\section*{Thomas--Fermi potential of an isolated delta-doped layer}

I want the self-consistent conduction-band profile around one sheet of donors, in closed form, with the valley structure kept in. The case I have in mind is a P layer in Ge with four equivalent valleys.

\subsection*{Premises and conventions}

I use SI units, with $e>0$ the elementary charge. $V(z)$ is the energy of the conduction-band edge, so it is a potential energy for electrons, and $E_F$ is the Fermi level. My premises are these.

\begin{itemize}
\item The temperature is $T=0$ and the system is in equilibrium, so $E_F$ does not depend on $z$.
\item The donors lie in the plane $z=0$. They are all ionized, and I smear their charge uniformly into a sheet density $N_s$. There is no other doping.
\item The electrons occupy $g_v$ equivalent ellipsoidal parabolic valleys, each with one longitudinal mass $m_l$, two transverse masses $m_t$ and two spin states.
\item The electron density at $z$ is that of a uniform gas whose band edge is $V(z)$ (the Thomas--Fermi assumption). Electrons interact through the mean electrostatic potential alone.
\item The permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is the same everywhere.
\item The layer is isolated: the electric field vanishes as $|z|\to\infty$.
\end{itemize}

I work with the local Fermi energy $u(z)=E_F-V(z)$. Where $u\le 0$ there are no electrons.

\subsection*{Step 1: density from the four valleys}

Where $u>0$, the filled states of one valley form an ellipsoid in $k$ space with semi-axes $\sqrt{2m_lu}/\hbar$, $\sqrt{2m_tu}/\hbar$ and $\sqrt{2m_tu}/\hbar$. Its volume is $4\pi/3$ times their product. With $2/(2\pi)^3$ states per unit volume of $k$ space and of real space, I get
\begin{equation}
n=g_v\,\frac{2}{(2\pi)^3}\,\frac{4\pi}{3}\,\frac{(2u)^{3/2}\sqrt{m_lm_t^2}}{\hbar^3}
=\frac{(2m^*u)^{3/2}}{3\pi^2\hbar^3},
\qquad m^*=\left(g_v^2m_lm_t^2\right)^{1/3}.
\label{eq:n}
\end{equation}
The valley number is now inside $m^*$, and the rest looks like a single isotropic valley. The orientation of the ellipsoids relative to the layer has dropped out, because the volume does not depend on it.

\subsection*{Step 2: Poisson equation in effective units}

The charge density is $\rho=e[N_s\delta(z)-n(z)]$. The electrostatic potential $\phi$ obeys $\phi''=-\rho/\varepsilon$, and $V$ equals $-e\phi$ plus a constant. Hence
\begin{equation}
\frac{d^2u}{dz^2}=-\frac{d^2V}{dz^2}=\frac{e^2}{\varepsilon}\left[n(z)-N_s\delta(z)\right].
\label{eq:poisson}
\end{equation}
I define the effective Bohr radius and Rydberg with the mass $m^*$ of \eqref{eq:n}:
\begin{equation}
a^*=\frac{4\pi\varepsilon\hbar^2}{m^*e^2},\qquad
R^*=\frac{\hbar^2}{2m^*a^{*2}}=\frac{e^2}{8\pi\varepsilon a^*}.
\label{eq:units}
\end{equation}
The scaled variables are $s=z/a^*$, $w=u/R^*$ and $\nu=N_sa^{*2}$. Since $2m^*u/\hbar^2=w/a^{*2}$, the density becomes $na^{*3}=w^{3/2}/(3\pi^2)$. Also $e^2/\varepsilon=8\pi R^*a^*$, and $\delta(z)=\delta(s)/a^*$. Equation \eqref{eq:poisson} turns into
\begin{equation}
w''=\frac{8}{3\pi}\,w^{3/2}-8\pi\nu\,\delta(s)\qquad (w>0),
\label{eq:tf}
\end{equation}
where primes now mean $d/ds$. Where $w\le0$ the first term on the right is absent.

Integrating across the sheet gives the jump condition
\begin{equation}
w'(0^+)-w'(0^-)=-8\pi\nu,
\label{eq:jump}
\end{equation}
while $w$ itself is continuous.

\subsection*{Step 3: what isolation implies}

Before integrating, I need the integration constant, and I would rather derive it than guess it.

For $s>0$ the right-hand side of \eqref{eq:tf} is nowhere negative, so $w'$ cannot decrease with $s$. It tends to zero at infinity, so $w'\le0$ for $s>0$. The mirror argument gives $w'\ge0$ for $s<0$. So $w$ has its maximum at the sheet.

That maximum is positive. If $w(0)\le0$, then $w\le0$ everywhere and there are no electrons. Then $w'$ is constant on each side, and it is zero because the field vanishes at infinity. This contradicts \eqref{eq:jump}.

Now let $w>0$ hold for $0\le s<s_c$, where $s_c$ may be infinite.
\begin{itemize}
\item If $s_c$ is finite, then $w\le0$ beyond it, the slope there is constant, and it must be zero. By continuity $w=w'=0$ at $s_c$.
\item If $s_c$ is infinite, $w$ falls to a limit. A positive limit would keep $w''$ above a positive constant and make $w'$ grow without bound, which is excluded. So $w\to0$ and $w'\to0$.
\end{itemize}
In both cases $w$ and $w'$ vanish together at the far end of the interval.

\subsection*{Step 4: first integral}

For $0<s<s_c$ I multiply \eqref{eq:tf} by $w'$. Both sides are then total derivatives:
\begin{equation}
\frac{d}{ds}\left(\frac{w'^2}{2}\right)=\frac{d}{ds}\left(\frac{16}{15\pi}\,w^{5/2}\right).
\end{equation}
The constant of integration is zero by Step 3. With
\begin{equation}
\alpha=\frac{2}{15\pi}
\end{equation}
this reads
\begin{equation}
w'^2=16\alpha\,w^{5/2},\qquad w'=-4\sqrt{\alpha}\,w^{5/4}.
\label{eq:first}
\end{equation}
I took the negative root because $w'\le0$ on this side.

\subsection*{Step 5: second integral}

From \eqref{eq:first},
\begin{equation}
\frac{d}{ds}\,w^{-1/4}=-\frac14\,w^{-5/4}w'=\sqrt{\alpha}.
\end{equation}
So $w^{-1/4}$ is linear in $s$. It stays finite at every finite $s$, so $w$ does not reach zero there, and the finite $s_c$ of Step 3 is ruled out. I write the value at the sheet as $w(0)^{-1/4}=z_0/\sqrt{\alpha}$, which defines the dimensionless number $z_0$. Then
\begin{equation}
w^{-1/4}=\frac{\alpha s+z_0}{\sqrt{\alpha}}
\quad\Longrightarrow\quad
w=\frac{\alpha^2}{(\alpha s+z_0)^4}\qquad(s>0).
\end{equation}
For $s<0$ the same steps apply to the mirrored coordinate $-s$. Continuity of $w$ at the sheet gives the same $z_0$, so $s$ is replaced by $|s|$. The symmetry of the well is a consequence here and did not have to be assumed.

\subsection*{Step 6: fixing $z_0$ by the donor sheet}

The slopes at the sheet are $w'(0^\pm)=\mp4\alpha^3/z_0^5$. Putting them into \eqref{eq:jump} gives $8\alpha^3/z_0^5=8\pi\nu$. The result is
\begin{equation}
\frac{V(z)-E_F}{R^*}=-\frac{\alpha^2}{\left(\alpha|z|/a^*+z_0\right)^4},
\qquad
z_0=\left(\frac{\alpha^3}{\pi N_sa^{*2}}\right)^{1/5}.
\label{eq:result}
\end{equation}

As a check I differentiate twice for $s>0$. This gives $w''=20\alpha^4/(\alpha s+z_0)^6$. The other side of \eqref{eq:tf} is $8\alpha^3/[3\pi(\alpha s+z_0)^6]$. They agree because $20\alpha=8/(3\pi)$.

\subsection*{Step 7: depth, width and density}

For use in ordinary units I define the depth $U_0=E_F-V(0)$ and the length $\ell=a^*z_0/\alpha$. Then
\begin{equation}
V(z)-E_F=-\frac{U_0}{(1+|z|/\ell)^4},
\label{eq:practical}
\end{equation}
\begin{equation}
U_0=R^*\,\frac{(\pi N_sa^{*2})^{4/5}}{\alpha^{2/5}},\qquad
\ell=\frac{a^*}{(\pi\alpha^2N_sa^{*2})^{1/5}}.
\label{eq:scales}
\end{equation}
At fixed material parameters the depth scales as $N_s^{4/5}$ and the width as $N_s^{-1/5}$. A denser sheet makes the well deeper and narrower.

The two scales are tied together by Gauss's law. The slope of $V$ just outside the sheet is $4U_0/\ell$ from \eqref{eq:practical}, and half the jump in \eqref{eq:poisson} is $e^2N_s/(2\varepsilon)$. Therefore
\begin{equation}
U_0=\frac{e^2N_s\ell}{8\varepsilon}.
\label{eq:gauss}
\end{equation}

For the electrons, I differentiate \eqref{eq:practical} twice at $z\neq0$, use \eqref{eq:poisson}, and eliminate $U_0$ with \eqref{eq:gauss}:
\begin{equation}
n(z)=\frac{20\,\varepsilon U_0}{e^2\ell^2}\,\frac{1}{(1+|z|/\ell)^6}
=\frac{5N_s}{2\ell}\,\frac{1}{(1+|z|/\ell)^6}.
\label{eq:density}
\end{equation}
Its integral over all $z$ is $2\cdot\frac{5N_s}{2\ell}\cdot\frac{\ell}{5}=N_s$, so the layer is neutral. The fraction of electrons farther than $|z|$ from the sheet is $(1+|z|/\ell)^{-5}$. Half of them therefore lie within
\begin{equation}
z_{1/2}=\left(2^{1/5}-1\right)\ell .
\label{eq:half}
\end{equation}

Far out the well forgets its donors: for $|z|/\ell\to\infty$, equation \eqref{eq:result} tends to $-R^*a^{*4}/(\alpha^2z^4)$, which does not contain $N_s$.

I also want the effect of the valleys. At fixed $\varepsilon$ and $N_s$, $a^*\propto1/m^*$ and $R^*\propto m^*$. Equation \eqref{eq:scales} then gives $U_0\propto R^*a^{*8/5}\propto m^{*-3/5}$ and $\ell\propto a^{*3/5}\propto m^{*-3/5}$. Since $m^*\propto g_v^{2/3}$ at fixed $m_l$ and $m_t$, both scale as $g_v^{-2/5}$. More valleys make the well shallower and narrower at the same sheet density.

\subsection*{Illustration: a P delta layer in Ge}

I take $g_v=4$ and a sheet density of 10¹³ cm$^{-2}$. For the permittivity I use the compiled static dielectric constant of Ge, 16.2 (300 K, Ioffe Institute), as the model's value at $T=0$. The masses are assumed model parameters: $m_l$ is 1.6 and $m_t$ is 0.08 free-electron masses. The numbers below therefore belong to this model.

Equation \eqref{eq:n} gives $m^*$ as 0.547 free-electron masses. From \eqref{eq:units}, $a^*$ is 1.57 nm and $R^*$ is 28.4 meV. The scaled sheet density $N_sa^{*2}$ is 0.245, and with $\alpha$ equal to 0.0424 I find $z_0$ equal to 0.158.

The well then has these properties:
\begin{itemize}
\item depth $U_0$ below the Fermi level: 81.5 meV;
\item length $\ell$: 5.84 nm;
\item distance $z_{1/2}$ within which half the electrons lie: 0.868 nm;
\item electron density at the sheet, $5N_s/(2\ell)$: 4.28 × 10¹⁹ cm$^{-3}$.
\end{itemize}
At 5 nm from the sheet, \eqref{eq:practical} puts the band edge 6.87 meV below $E_F$.

With one valley of the same masses in place of four, the depth would be 142 meV and the length 10.2 nm. The four valleys reduce both by the factor $4^{-2/5}$, which is 0.574.

The well with four valleys is shallower at the sheet than the well with one, and its band edge stays closer to $E_F$ at every distance shown. The curves are $V(z)-E_F$ from \eqref{eq:practical} on one side of the sheet, with $N_s$ fixed at 10¹³ cm$^{-2}$ and the same $m_l$, $m_t$ and $\varepsilon$ for both. The other side is the mirror image.

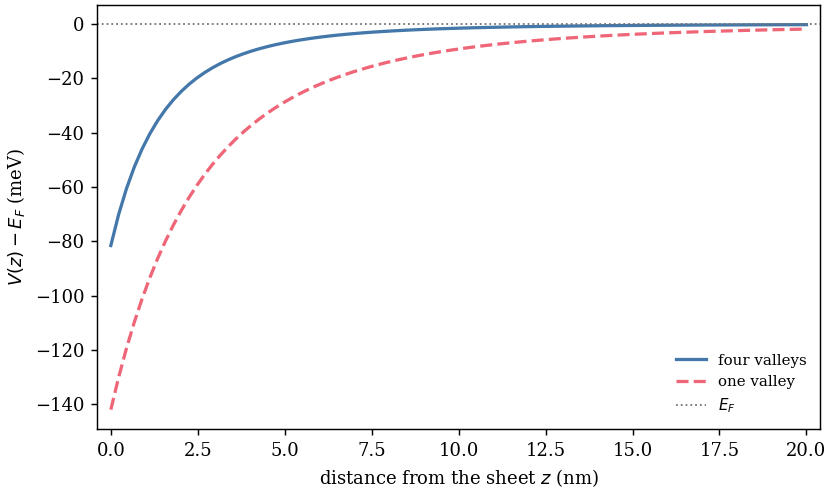

